**Claim:** If weighing a target shows that lowering its surface barrier has doubled the sputter yield, a detector set to any one ejection energy will also count twice as many atoms.

The curves test this in a linear-cascade model with round parameters, not those of a particular metal. Only the surface barrier $U_0$ differs between them; the energy $F_D(0)$ that the ion deposits per unit depth at the surface is fixed. Weighing gives the total yield $Y$, the dashed levels in (b). An energy-selecting detector gives a point on a curve in (a).

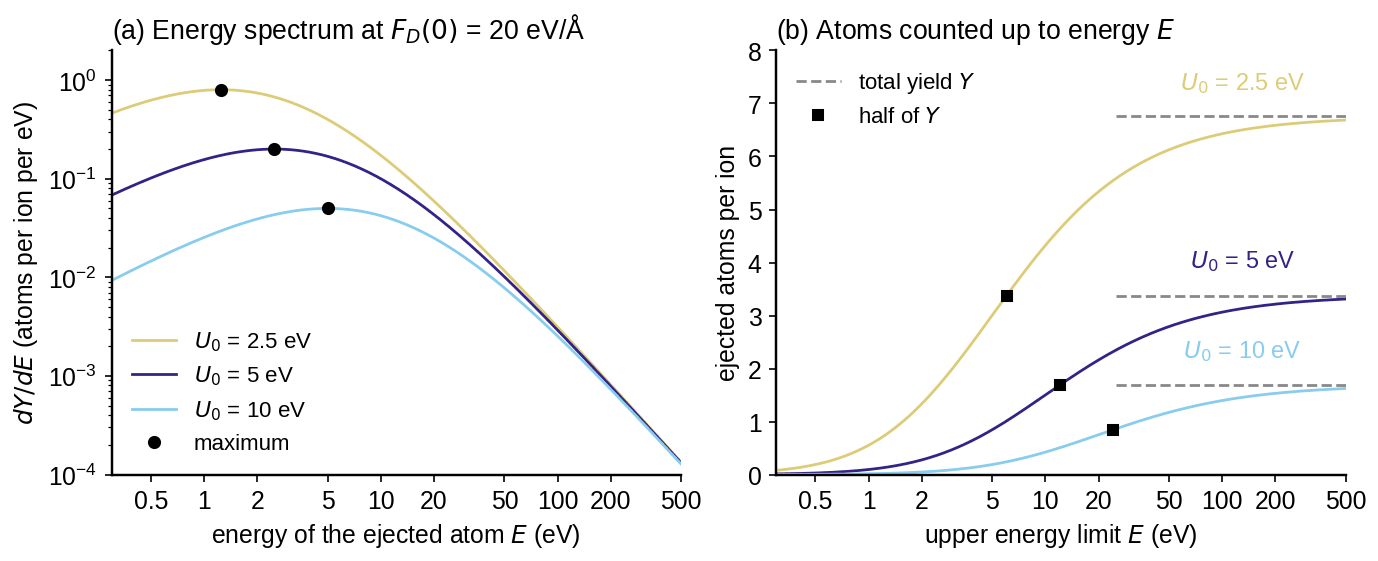

Go from the dark blue curve to the yellow one, which halves $U_0$. The dashed level in (b) doubles, as claimed. In (a), a detector set to one energy compares the two curves along a vertical line. At the left-hand edge, 0.3 eV, the yellow curve is nearly seven times as high as the dark blue one; at the right-hand edge, 500 eV, the two almost coincide. The detector's gain therefore depends on where it is set.

The spectrum has the form

$$\frac{dY}{dE}=A\,\frac{E}{(E+U_0)^3},$$

where $A$ is proportional to $F_D(0)$ and does not contain $U_0$. An atom emerging with almost no energy had about $U_0$ inside. Halving $U_0$ draws on a population four times as dense, since the number of moving atoms crossing a plane falls as the inverse square of their energy. It also doubles the share travelling close enough to the normal to escape at a given small $E$. The gain therefore approaches eight as $E\to0$. A fast atom hardly notices the barrier, so its count stays put. The two instruments agree on a factor of two only where

$$\left(\frac{E+5}{E+2.5}\right)^3=2,$$

with $E$ in eV, which gives $E\approx7$ eV.

The disagreement is useful, because the tail measures what the barrier cannot change. For $E\gg U_0$, $E^2\,dY/dE\approx A$. At 500 eV the curves lie near $1.3\times10^{-4}$ atoms per ion per eV, so

$$A\approx(500)^2\times1.3\times10^{-4}\approx33\ \text{eV}.$$

Integrating the spectrum gives $Y=A/(2U_0)$, and hence

$$U_0=\frac{A}{2Y}.$$

Insert the dashed level belonging to the dark blue curve: a weight loss and a count of fast atoms together return a barrier within a few per cent of the labelled one. The black dot on the same curve in (a) offers a check that needs no absolute calibration, since the maximum lies at $U_0/2$.

This route relies on the model's stopping power being proportional to an atom's energy. In real targets that is only a rough average, so the tail should first be checked for its $1/E^2$ slope.